Dear colleague,

The drift-diffusion equation for electrons in one anisotropic valley follows from the Boltzmann equation, and its tensor $D$ follows from the scattering kernel. Below are two derivations, one by powers of a small parameter and one by the memory of the velocity. A model of a single Ge valley then supplies numbers.

## Premises and the claim

The electron charge is $-q$ with $q>0$, and $k$ is measured from the valley minimum. The band energy is $\sum_i\hbar^2k_i^2/2m_i$, with velocity $v_i=\hbar k_i/m_i$. I scale $f$ so that $n_\varepsilon=\int f\,dk$ is the electron density, and $M\propto e^{-\text{energy}/k_BT}$ so that $\int M\,dk=1$. Hence

$$\nabla_kM=-\frac{\hbar v}{k_BT}M,\qquad \int vM\,dk=0 .$$

Let $x',t',E'$ be laboratory position, time and field. If the density varies over a length $L$ and the mean free path is $\ell$, put $\varepsilon=\ell/L$ and $x=\varepsilon x'$, $t=\varepsilon^2t'$, $E=E'/\varepsilon$. The Boltzmann equation becomes

$$\varepsilon^2\partial_tf+\varepsilon\,\mathcal Tf=Q(f),\qquad \mathcal T=v\cdot\nabla_x-\frac q\hbar E\cdot\nabla_k .$$

The field is $E=-\nabla V$, with $V$ smooth, static and periodic in $x$. All functions share this period, so there are no boundaries and no boundary layers.

Scattering from $k$ to $k'$ has the rate density $\sigma(k,k')M(k')$. Detailed balance means $\sigma(k,k')=\sigma(k',k)$. I take $\sigma$ smooth with bounded derivatives and $0<\sigma_-\le\sigma\le\sigma_+$. A prime on a function marks its value at $k'$. Writing $f=M\varphi$,

$$Q(M\varphi)=M\int\sigma M'(\varphi'-\varphi)\,dk' .$$

**Claim.** As $\varepsilon\to0$, $f\to nM$, where

$$\partial_tn=\nabla\cdot\Big[D\Big(\nabla n+\frac{q\,nE}{k_BT}\Big)\Big],\qquad D_{ij}=\int v_ih_j\,dk,$$

$$Q(h_j)=-v_jM,\qquad \int h_j\,dk=0 .$$

$D$ is symmetric and positive definite, and the error is $O(\varepsilon)$ after an initial layer. Returning to $x',t',E'$ multiplies both sides of the density equation by the same $\varepsilon^2$, so it keeps its form in laboratory variables.

Both routes use one inequality. Let $\langle a,b\rangle=\int ab/M\,dk$. Exchanging $k$ and $k'$ gives

$$-\langle g,Qg\rangle=\tfrac12\iint\sigma MM'\Big(\frac{g}{M}-\frac{g'}{M'}\Big)^2dk\,dk'\ \ge\ \sigma_-\,\Big\|g-M\!\int\! g\,dk\Big\|_M^2, \tag{1}$$

where $\|g\|_M^2=\langle g,g\rangle$. In space and momentum together I use

$$\|f\|^2=\iint \frac{f^2}{W}\,dk\,dx,\qquad W=Me^{qV/k_BT}.$$

Since $\mathcal TW=0$, we have $f\,\mathcal Tf/W=\tfrac12\mathcal T(f^2/W)$, whose integral vanishes. Transport therefore leaves this norm unchanged, and collisions reduce it.

## First derivation: powers of ε

Insert $f=f_0+\varepsilon f_1+\varepsilon^2f_2+\dots$ and compare powers.

**Order 0.** $Q(f_0)=0$. By (1), $f_0=nM$, with $n(x,t)$ still free.

**Order 1.** $Q(f_1)=\mathcal T(nM)$. The derivative of $M$ gives

$$\mathcal T(nM)=M\,v\cdot G,\qquad G=\nabla n+\frac{q\,nE}{k_BT}.$$

An equation $Q(g)=b$ requires $\int b\,dk=0$, because collisions conserve electrons. Conversely, on functions of zero mean the form $-\langle g,Qg\rangle$ is symmetric, bounded and, by (1), coercive. The Riesz theorem then gives one solution of zero mean for each $b$ of zero mean and finite norm. Here $\int vM\,dk=0$, so the $h_j$ exist and

$$f_1=-\sum_jh_jG_j .$$

**Order 2.** $Q(f_2)=\partial_tf_0+\mathcal Tf_1$. The right side must have zero mean. The field term integrates to zero over $k$, which leaves

$$\partial_tn+\nabla\cdot\int v f_1\,dk=0,\qquad \int v_if_1\,dk=-\sum_jD_{ij}G_j .$$

This is the drift-diffusion equation.

**The tensor.** Replacing $v_i$ by $-Q(h_i)/M$ gives $D_{ij}=-\langle Qh_i,h_j\rangle$. It is symmetric because $Q$ is symmetric in this product. For a real vector $a\ne0$, (1) gives

$$\sum_{ij}a_iD_{ij}a_j\ge\sigma_-\|a\cdot h\|_M^2>0 ,$$

since $a\cdot h=0$ would force $a\cdot v\,M=0$ for all $k$.

**The error.** Let $f_{\rm in}$ be the initial distribution and $n_{\rm in}$ its density, and start $n$ from $n_{\rm in}$. The part of $f_{\rm in}$ that is not Maxwellian relaxes in the fast time $\tau=t/\varepsilon^2$:

$$\partial_\tau l=Q(l),\qquad l(0)=f_{\rm in}-n_{\rm in}M .$$

By (1), $l$ decays at least as $e^{-\sigma_-\tau}$. To bound $\mathcal Tl$, write $Q(l)=M\int\sigma l'\,dk'-\Gamma l$ with the total rate $\Gamma(k)=\int\sigma M'dk'\ge\sigma_-$. Multiplying by $v$, or differentiating in $x$ or $k$, gives equations with the same damping $\Gamma$ and with sources that decay as $e^{-\sigma_-\tau}$. Hence $\|\mathcal Tl\|\le C(1+\tau)e^{-\sigma_-\tau}$. Here and below $C$ stands for constants independent of $\varepsilon$.

Define $r$ by $f=f_0+\varepsilon f_1+\varepsilon^2f_2+l+r$. The matched orders cancel, leaving

$$\varepsilon^2\partial_tr+\varepsilon\mathcal Tr-Q(r)=-\varepsilon^3(\partial_tf_1+\mathcal Tf_2)-\varepsilon^4\partial_tf_2-\varepsilon\mathcal Tl .$$

Take the product with $r/W$ and integrate. The transport term vanishes, the collision term helps, and

$$\frac{d}{dt}\|r\|\le C\varepsilon+\frac1\varepsilon\,\|\mathcal Tl(t/\varepsilon^2)\| .$$

The time integral of the last term is $\varepsilon\int_0^\infty\|\mathcal Tl\|\,d\tau$ at most. Also $r(0)=-\varepsilon f_1(0)-\varepsilon^2f_2(0)$. On a fixed interval $0\le t\le t_*$ this yields

$$\|f-nM\|\le C\varepsilon+Ce^{-\sigma_-t/\varepsilon^2}.$$

The second term is the initial layer.

## Second derivation: how long a velocity is remembered

This route makes no expansion of $f$. First follow an electron that scatters without a field. Let $u_i(s,k)$ be its mean velocity along $i$ at time $s$, given that it started at $k$. Then

$$\partial_su_i=\mathcal Lu_i,\quad u_i(0,k)=v_i,\quad \mathcal L\varphi=\int\sigma M'(\varphi'-\varphi)\,dk' .$$

The mean $\int Mu_i\,dk$ stays zero, and (1) with $g=Mu_i$ shows that $\int Mu_i^2\,dk$ decays at least as $e^{-2\sigma_-s}$. So the integral

$$\chi_i(k)=\int_0^\infty u_i(s,k)\,ds$$

converges. It is the mean distance along $i$ that the electron still travels because of its present velocity. Integrating the equation for $u_i$ gives $\mathcal L\chi_i=-v_i$. Define

$$D_{ij}=\int M\chi_iv_j\,dk=\int_0^\infty\langle v_i(s)v_j(0)\rangle\,ds ,$$

where the last average is over equilibrium electrons. Detailed balance makes $\mathcal L$ symmetric under the weight $M$, so $\langle v_i(s)v_j(0)\rangle=\langle v_j(s)v_i(0)\rangle$ and $D$ is symmetric. The same symmetry lets me share the time $s$ equally between the two factors:

$$\langle a\cdot v(s)\;a\cdot v(0)\rangle=\int M\,[a\cdot u(s/2,k)]^2dk\ge0 .$$

At $s=0$ this is positive, and it is continuous in $s$, so $D$ is positive definite.

**Two moments.** Integrating the Boltzmann equation over $k$ gives

$$\partial_tn_\varepsilon+\nabla\cdot J=0,\qquad J=\frac1\varepsilon\int vf\,dk .$$

Now multiply it by $\chi_i$ before integrating. The collision term becomes $\int f\mathcal L\chi_i\,dk=-\varepsilon J_i$. With the sum over $j$ understood,

$$J_i=-\partial_{x_j}\!\int\chi_iv_jf\,dk-\frac q\hbar E_j\!\int f\,\partial_{k_j}\chi_i\,dk-\varepsilon\,\partial_t\!\int\chi_if\,dk .$$

No term has been dropped. Write $f=n_\varepsilon M+\varepsilon g$ with $\int g\,dk=0$. Integration by parts gives

$$\int M\,\partial_{k_j}\chi_i\,dk=\frac{\hbar}{k_BT}\int M\chi_iv_j\,dk=\frac{\hbar D_{ij}}{k_BT},$$

and therefore

$$J_i=-D_{ij}\Big(\partial_{x_j}n_\varepsilon+\frac{qE_jn_\varepsilon}{k_BT}\Big)-\varepsilon R_i,$$

$$R_i=\partial_{x_j}A_{ij}+B_i+\partial_tc_i,$$

$$A_{ij}=\int\chi_iv_jg\,dk,\quad B_i=\frac q\hbar E_j\int g\,\partial_{k_j}\chi_i\,dk,\quad c_i=\int\chi_if\,dk .$$

Diffusion and drift carry the same $D$, so the mobility tensor is $\mu=qD/k_BT$.

**The size of the rest.** Take the product of the Boltzmann equation with $f/W$. Transport drops out, and (1) gives

$$\frac12\frac{d}{dt}\|f\|^2\le-\sigma_-\|g\|^2\quad\Rightarrow\quad\int_0^{t_*}\|g\|^2dt\le\frac{\|f_{\rm in}\|^2}{2\sigma_-}.$$

So $f-n_\varepsilon M=\varepsilon g$ is $O(\varepsilon)$ in the mean square over time. From $\mathcal L\chi_i=-v_i$ we have $\chi_i=(v_i+\int\sigma M'\chi_i'dk')/\Gamma$. Hence $\chi_i$, $\chi_iv_j$ and $\partial_{k_j}\chi_i$ are square integrable under $M$. By the Cauchy–Schwarz inequality, $A$, $B$ and $c$ are bounded in mean square, uniformly in $\varepsilon$.

**The density.** Suppose you measure $\iint n_\varepsilon w\,dx\,dt$ with a smooth window $w(x,t)$ that vanishes near $t=0$ and $t=t_*$. Let $\psi$ solve the backward equation

$$-\partial_t\psi=D_{ij}\,\partial_i\partial_j\psi-\frac{q}{k_BT}E_jD_{ij}\,\partial_i\psi+w,\qquad\psi(t_*)=0 .$$

It has a smooth solution because $D$ is positive definite. Let $n$ obey the drift-diffusion equation with the initial density of $f$. Then $n_\varepsilon-n$ starts from zero and obeys the same equation with the extra source $\varepsilon\nabla\cdot R$. Multiplying by $\psi$ and integrating by parts,

$$\iint(n_\varepsilon-n)\,w\,dx\,dt=-\varepsilon\iint R_i\,\partial_i\psi\,dx\,dt .$$

Further integrations by parts move the derivatives in $R$ onto $\psi$. The $c_i$ term adds an initial contribution $\varepsilon\int c_i(0)\,\partial_i\psi(0)\,dx$. Every term is $O(\varepsilon)$, so $n_\varepsilon\to n$ in every such measurement.

Finally, $Q(M\chi_i)=M\mathcal L\chi_i=-v_iM$ and $M\chi_i$ has zero mean, so $h_i=M\chi_i$. The two routes give the same tensor.

## Numbers for a model valley

Take $T=$ 300 K and an ellipsoid of revolution with assumed masses 1.6 $m_e$ along its axis and 0.08 $m_e$ across it. With $\xi=\text{energy}/k_BT$, assume

$$\sigma=\frac{\Gamma(k)\Gamma(k')}{\int\Gamma M\,dk},\qquad \Gamma=\Gamma_0\,\frac{1+2\xi}{1+\xi},$$

with an assumed $\Gamma_0=$ 5 × 10¹² s$^{-1}$. The total rate is $\Gamma$, which lies between $\Gamma_0$ and $2\Gamma_0$, so $\sigma$ has the required bounds. One collision leaves an even distribution of $k$ and hence zero mean velocity. Thus $u_i=v_ie^{-\Gamma s}$, $\chi_i=v_i/\Gamma$, and along the principal axes

$$D_i=\frac{k_BT}{m_i\Gamma_0}\,\Phi,\qquad\Phi=\frac{4}{3\sqrt\pi}\int_0^\infty\xi^{3/2}e^{-\xi}\,\frac{1+\xi}{1+2\xi}\,d\xi .$$

The integral gives $\Phi=$ 0.609.

| Direction | $D$ (cm²/s) | $\mu$ (cm²/(V s)) |
|---|---|---|
| along the axis | 3.46 | 134 |
| across the axis | 69.3 | 2680 |

These values belong to the model. For a density that varies over $L=$ 2000 nm, and with $\ell=\sqrt{k_BT/m_t}/\Gamma_0$ for the transverse mass $m_t$, the parameter is $\varepsilon=$ 0.0238.

The anisotropy also turns the current. Let the valley axis lie along a cube diagonal and the density gradient along a cube edge, with $E=0$. The angle $\alpha$ between the electron flux and $-\nabla n$ obeys

$$\tan\alpha=\frac{\sqrt2\,(D_t-D_l)}{D_l+2D_t},$$

where $l$ and $t$ mean along and across the axis. In the model $\alpha=$ 33.2°. Since $\Gamma_0$ and $\Phi$ cancel, this angle depends on the mass ratio and not on the scattering strength.

The angle climbs fastest while the masses are still similar, then levels off towards 35.3°. The plot shows $\alpha$ against $m_l/m_t$, with the valley axis kept along the cube diagonal, the density gradient along the cube edge and $E=0$. At its mass ratio of 20, the model valley is already close to the limit.

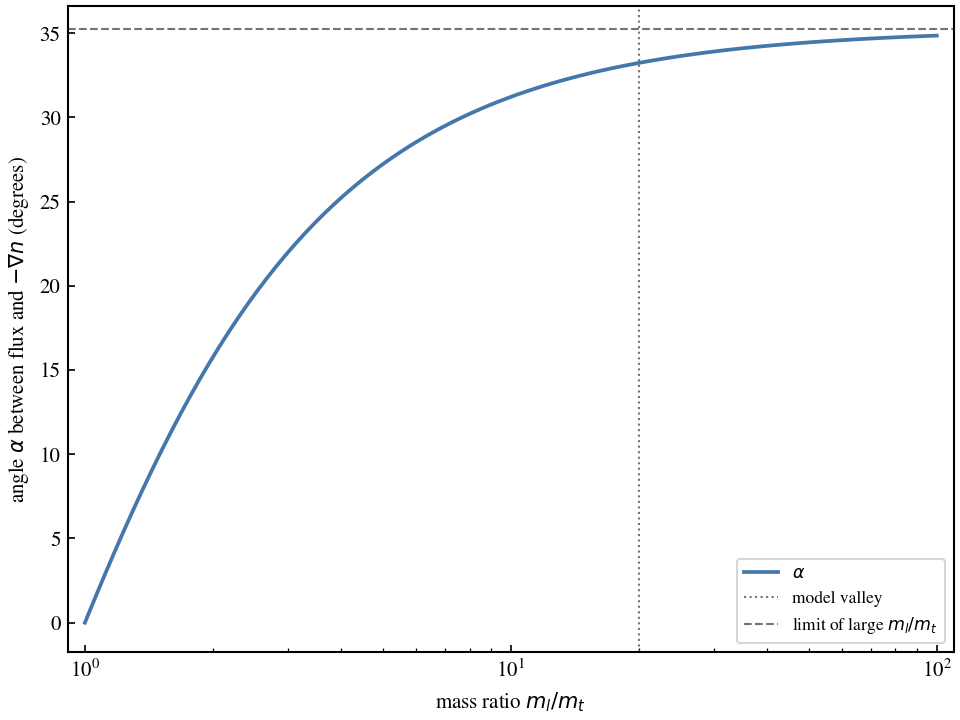

## What each route assumes

**Both routes** assume the following:

- Electrons are nondegenerate and occupy one parabolic valley. They scatter with detailed balance at one uniform temperature.
- The kernel obeys the stated bounds. Purely elastic scattering violates them: it conserves every function of energy, so $Q(f)=0$ no longer forces $f=nM$.
- The potential is smooth, static and periodic, and the laboratory field scales as $\varepsilon$.
- $f$ has a finite norm and decays in $k$ fast enough for the integrations by parts.

**The expansion** also assumes that $n_{\rm in}$ is smooth and that $f_{\rm in}$, its first derivatives in $x$ and $k$, and $v\cdot\nabla_xf_{\rm in}$ have finite norms. In return it bounds the error at each time and displays the initial layer.

**The memory route** needs no derivatives of the initial data, just a finite $\|f_{\rm in}\|$. In return it bounds the density error in smooth averages over space and time, and the departure from a local Maxwellian in mean square.